\section*{Margin comments on the rotational rainbow of a hard ellipse}

An atom with relative wave number $k$ strikes a non-rotating hard ellipse of semi-axes $A>B$, whose centre of mass lies at its geometric centre. In the sudden limit, scattering through the centre-of-mass angle $\theta$ transfers at most
\begin{equation}
j_{\max}=2k(A-B)\sin(\theta/2),
\label{result}
\end{equation}
and the classical distribution of $j$ diverges there as $(j_{\max}-j)^{-1/2}$. The comments below prove this and then shift the centre of mass, which splits the rainbow in two.

\paragraph{Comment 1: the premises.}
The molecule is a rigid linear rotor with moment of inertia $I$, initially at rest and isotropically oriented. The atom is a point that moves freely until it meets a smooth hard surface, the ellipse rotated about its major axis $z$. The reduced mass of atom and molecule is $\mu$. The centre of mass lies at $z=\delta$, with $0\le\delta<(A^2-B^2)/A$, and the ellipse is centred at $z=0$. The mechanics is classical, and $j$ denotes the rotor's angular momentum divided by $\hbar$, a continuous number.

\paragraph{Comment 2: what ``sudden'' removes.}
A smooth hard surface exerts an impulse $J\mathbf n$ on the relative motion, along the outward normal $\mathbf n$. Let $h$ be the signed distance from the centre of mass to the line of this normal. Conservation of total angular momentum gives the rotor an angular momentum of magnitude $J|h|$. With incoming velocity $\mathbf v$, energy conservation reads
\begin{equation}
J\,\mathbf v\cdot\mathbf n+\frac{J^2}{2\mu}+\frac{J^2h^2}{2I}=0,
\qquad
J=\frac{-2\mu\,\mathbf v\cdot\mathbf n}{1+\varepsilon},
\qquad
\varepsilon=\frac{\mu h^2}{I}.
\label{impulse}
\end{equation}
The sudden limit is $\varepsilon\to0$. The velocity is then reflected specularly and its magnitude is kept. Since the surface is convex and stands still, the atom leaves into the half-space outside the tangent plane and makes no second impact.

\paragraph{Comment 3: why the angle fixes the momentum transfer.}
In the sudden limit $|\mathbf k'|=|\mathbf k|=k$, so
\begin{equation}
\mathbf k'-\mathbf k=q\,\mathbf n,\qquad
q=\sqrt{2k^2-2k^2\cos\theta}=2k\sin(\theta/2),\qquad
j=q|h|.
\label{transfer}
\end{equation}
Fixing the outgoing direction therefore fixes both $q$ and $\mathbf n$. The orientation of the molecule relative to $\mathbf n$ remains free, and $j$ depends on it through $h$ alone.

\paragraph{Comment 4: the lever arm.}
Let $\varphi\in[0,\pi]$ be the angle between $\mathbf n$ and the positive $z$ axis. In the meridian plane, with coordinates $(z,x)$, put $\mathbf n=(\cos\varphi,\sin\varphi)$ and $\mathbf t=(-\sin\varphi,\cos\varphi)$. The point with this normal is
\begin{equation}
\mathbf r=\left(\frac{A^2\cos\varphi}{p},\frac{B^2\sin\varphi}{p}\right),\qquad
p=\sqrt{A^2\cos^2\varphi+B^2\sin^2\varphi}.
\label{point}
\end{equation}
It satisfies $z^2/A^2+x^2/B^2=1$, and the gradient direction $(z/A^2,x/B^2)$ is parallel to $\mathbf n$. The distance of the normal line from the centre of mass is the component along $\mathbf t$ of the vector from the centre of mass to $\mathbf r$:
\begin{equation}
h(\varphi)=-\frac{(A^2-B^2)\sin\varphi\cos\varphi}{p}+\delta\sin\varphi
=p'(\varphi)+\delta\sin\varphi.
\label{lever}
\end{equation}
A prime on $p$ or $h$ means a derivative with respect to $\varphi$.

\paragraph{Comment 5: the maximum without calculus.}
For $\delta=0$, squaring (\ref{lever}) and dividing numerator and denominator by $\sin^2\varphi\cos^2\varphi$ gives
\begin{equation}
h^2=\frac{(A^2-B^2)^2}{A^2+B^2+A^2\cot^2\varphi+B^2\tan^2\varphi}
\le\frac{(A^2-B^2)^2}{(A+B)^2}=(A-B)^2.
\label{bound}
\end{equation}
The inequality is that of arithmetic and geometric means, $A^2\cot^2\varphi+B^2\tan^2\varphi\ge2AB$. Equality holds when $\tan^2\varphi=A/B$. With (\ref{transfer}) this proves (\ref{result}). Let $\varphi_0$ be the acute solution. Then
\begin{equation}
\sin\varphi_0=\sqrt{\frac{A}{A+B}},\qquad
\cos\varphi_0=\sqrt{\frac{B}{A+B}},\qquad
p(\varphi_0)=\sqrt{AB}.
\end{equation}
The supplementary angle $\pi-\varphi_0$ gives the same $|h|$, so the two ends of the centred ellipse share one rainbow.

\paragraph{Comment 6: the curvature of the lever arm.}
Differentiating (\ref{point}) and using $p^2-(A^2-B^2)\cos^2\varphi=B^2$ gives $\mathbf r'=R_1\mathbf t$ with $R_1=A^2B^2/p^3$. Since $p=\mathbf r\cdot\mathbf n$ and $p'=\mathbf r\cdot\mathbf t$, another derivative yields
\begin{equation}
p''=R_1-p=\frac{A^2B^2}{p^3}-p,\qquad
p'''=-p'\left(1+\frac{3A^2B^2}{p^4}\right).
\label{second}
\end{equation}
At the centred rainbow $p^4=A^2B^2$, hence $p''=0$ and $p'''=-4p'$. The extremum of $h$ is quadratic, and $|h''|=4(A-B)$ there.

\paragraph{Comment 7: the weight of each orientation.}
A surface element is $dS=(R_1\,d\varphi)(x\,d\psi)$, with azimuth $\psi$ about the molecular axis. Setting $R_2=x/\sin\varphi=B^2/p$ turns this into $dS=R_1R_2\,d\Omega_n$, where $d\Omega_n$ is the solid angle of normals. Let $\beta$ be the angle between $\mathbf n$ and $-\mathbf k$. Then $\theta=\pi-2\beta$, so the outgoing solid angle is $d\Omega=4\cos\beta\,d\Omega_n$. The beam sees the area $\cos\beta\,dS$. For a fixed orientation,
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{\cos\beta\,dS}{4\cos\beta\,d\Omega_n}
=\frac{R_1R_2}{4}=\frac{A^2B^4}{4p^4}.
\label{cross}
\end{equation}
Isotropic orientations give the angle $\varphi$ the probability $\tfrac12\sin\varphi\,d\varphi$ at fixed $\mathbf n$. Changing the variable from $\varphi$ to $j=q|h|$ yields the orientation-averaged cross section
\begin{equation}
\frac{d^2\sigma}{d\Omega\,dj}=\sum_i\frac{R_1R_2\sin\varphi_i}{8q\,|h'(\varphi_i)|},
\label{density}
\end{equation}
where the sum runs over all solutions of $q|h(\varphi_i)|=j$ and $R_1R_2$ is taken at $\varphi_i$.

\paragraph{Comment 8: where the square root comes from.}
Let $|h|$ have a smooth maximum $h_m$ at $\varphi_m$, and put $\kappa=|h''(\varphi_m)|>0$ and $j_m=qh_m$. Nearby, $|h|=h_m-\tfrac12\kappa(\varphi-\varphi_m)^2$ to leading order, so $|h'|=\sqrt{2\kappa(h_m-|h|)}$. One solution lies on each side of $\varphi_m$. Their two equal terms in (\ref{density}) add to
\begin{equation}
\frac{d^2\sigma}{d\Omega\,dj}\simeq
\frac{R_1R_2\sin\varphi_m}{4\sqrt{2\kappa q\,(j_m-j)}},\qquad j\to j_m^-.
\label{singular}
\end{equation}
The weight is finite and nonzero at $\varphi_m$, so the divergence stems from the vanishing derivative $h'$. For the centred ellipse two such maxima coincide, with $R_1R_2=B^2$ and $\kappa q=4j_{\max}$:
\begin{equation}
\frac{d^2\sigma}{d\Omega\,dj}\simeq
\frac{B^2}{2}\sqrt{\frac{A}{A+B}}\;
\frac{1}{\sqrt{8j_{\max}(j_{\max}-j)}}.
\label{centred}
\end{equation}

\paragraph{Comment 9: why a shifted centre of mass gives two rainbows.}
Take $\delta>0$. By (\ref{lever}) and (\ref{second}), $h'=0$ means
\begin{equation}
N(u)=\delta u,\qquad u=\cos\varphi,\qquad N=p-\frac{A^2B^2}{p^3},\qquad p^2=B^2+(A^2-B^2)u^2.
\label{stationary}
\end{equation}
For $u>0$ the condition is $N/u=\delta$, and
\begin{equation}
\frac{d}{du}\frac{N}{u}=\frac{B^2}{p^3u^2}\left[A^2-p^2+\frac{3A^2(A^2-B^2)u^2}{p^2}\right]>0,
\end{equation}
because $p\le A$. The ratio $N/u$ rises from $-\infty$ at $u\to0^+$ to $(A^2-B^2)/A$ at $u=1$, so it equals $\delta$ once. For $u<0$ the function $\delta u-N(u)$ rises with $u$ from a negative to a positive value and vanishes once. There are thus two stationary lever arms, one on each side of the equator $\varphi=\pi/2$.

At $\varphi=0$ one has $h=0$ and $h'<0$. The first stationary value is therefore a negative minimum $-h_<$, at $\varphi_<$, and the second a positive maximum $h_>$. Comparing supplementary angles gives $h_>\ge h(\pi-\varphi_<)=h_<+2\delta\sin\varphi_<$, so $h_>>h_<$. The rainbows lie at
\begin{equation}
j_<=2kh_<\sin(\theta/2),\qquad j_>=2kh_>\sin(\theta/2).
\label{two}
\end{equation}
The smaller one belongs to the end towards which the centre of mass has moved.

\paragraph{Comment 10: the splitting for a small shift.}
Let $s$ be the deviation of $\varphi$ from the centred rainbow angle on either side. By Comment 6, $|h|$ for $\delta=0$ is $(A-B)(1-2s^2)$ up to terms of order $s^3$. The shift adds $\pm\delta\sin\varphi$, with the upper sign for $h_>$. Its part linear in $s$ has a coefficient of magnitude $\delta\cos\varphi_0$. Maximising the resulting quadratic in $s$ adds $\delta^2\cos^2\varphi_0/[8(A-B)]$, hence
\begin{equation}
h_{\gtrless}=A-B\pm\delta\sqrt{\frac{A}{A+B}}+\frac{\delta^2B}{8(A^2-B^2)}+O(\delta^3).
\label{series}
\end{equation}
The omitted terms are of third order because the optimal $s$ is itself proportional to $\delta$. To first order, the mean of the two rainbows measures $A-B$ and their difference measures $\delta$.

\paragraph{Comment 11: restoring the finite inertia.}
For a single impact with $0<\varepsilon<1$, write $k'=\xi k$ and keep $q=|\mathbf k'-\mathbf k|$. The rotor takes the fraction $1-\xi^2=\varepsilon q^2/k^2$ of the collision energy. With $q^2=k^2(1+\xi^2-2\xi\cos\theta)$ this becomes
\begin{equation}
(1+\varepsilon)\xi^2-2\varepsilon\xi\cos\theta-(1-\varepsilon)=0,
\qquad
\xi=\frac{\varepsilon\cos\theta+\sqrt{1-\varepsilon^2\sin^2\theta}}{1+\varepsilon}.
\label{recoil}
\end{equation}
The other root is negative. The transferred angular momentum is
\begin{equation}
j=|h|k\sqrt{\frac{1-\xi^2}{\varepsilon}}=\frac{k}{\sqrt{\mu/I}}\sqrt{1-\xi^2}.
\label{jrecoil}
\end{equation}
Differentiating the quadratic equation gives $d\xi/d\varepsilon=-(1+\xi^2-2\xi\cos\theta)/(2\sqrt{1-\varepsilon^2\sin^2\theta})<0$ for $0<\theta\le\pi$. Thus $j$ grows with $|h|$, and each rainbow keeps its angle $\varphi$ and its lever arm while $q$ changes.

\paragraph{Comment 12: numbers for a model of K + CO.}
The atomic masses are 38.964 amu for K, 12.000 amu for C and 15.995 amu for O. The shell has assumed semi-axes $A=$ 3.1 \AA{} and $B=$ 2.9 \AA. The nuclei lie on the major axis, symmetrically about the centre of the ellipse, at an assumed separation $d=$ 1.1 \AA, with O on the positive side. The centre of mass is then shifted towards O by
\begin{equation}
\delta=\frac d2\,\frac{m_{\rm O}-m_{\rm C}}{m_{\rm O}+m_{\rm C}},\qquad
I=\frac{m_{\rm C}m_{\rm O}}{m_{\rm C}+m_{\rm O}}\,d^2,
\end{equation}
which gives $\delta=$ 0.0785 \AA. The collision energy is $E=$ 1.0 eV and the scattering angle is $\theta=$ 60 degrees. From $k=\sqrt{2\mu E}/\hbar$ follow $k=$ 88.3 \AA$^{-1}$ and $q=$ 88.3 \AA$^{-1}$. A centred ellipse would have its single rainbow at $j_{\max}=$ 17.7.

Solving (\ref{stationary}) on each side gives the two rainbows. The column ``sudden'' uses (\ref{two}) and the last column uses (\ref{jrecoil}).

\begin{center}
\begin{tabular}{lcccc}
side struck & $\varphi$ (degrees) & lever arm (\AA) & $j$, sudden & $j$, finite $I$\\
\hline
O & 41.7 & 0.146 & 12.9 & 12.7\\
C & 130.4 & 0.258 & 22.8 & 22.1
\end{tabular}
\end{center}

For the C side $\varepsilon=$ 0.131, and the finite inertia lowers the sudden value by 3.0 per cent. In this model, the outer rainbow comes from impacts on the C side and the inner one from impacts on the O side, separated by 9.94 units of $\hbar$ in the sudden limit.

The minimum and the maximum of the lever arm $h(\varphi)$ lie equally far from zero for the centred ellipse, but not for the shifted centre of mass. Both curves show (\ref{lever}) for $A=$ 3.1 \AA{} and $B=$ 2.9 \AA, one with $\delta=0$ and the other with $\delta=$ 0.0785 \AA. The shift raises $h$ on both sides, which makes the minimum on the O side shallower and the maximum on the C side higher, and so splits the rainbow.

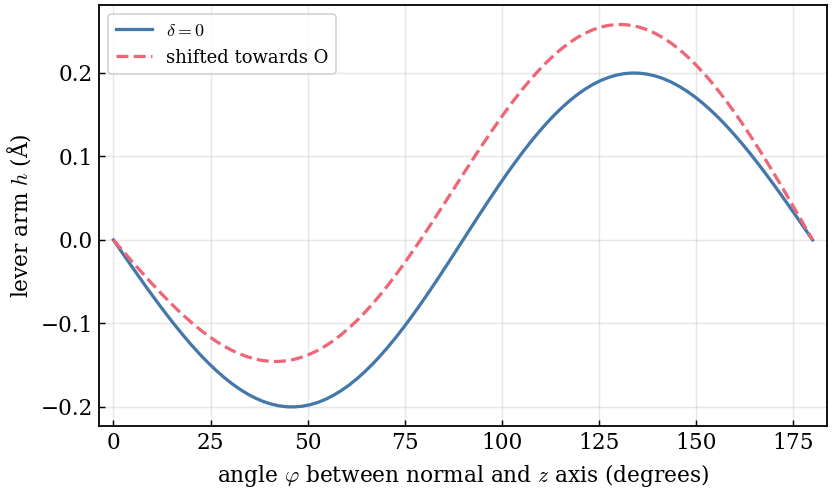

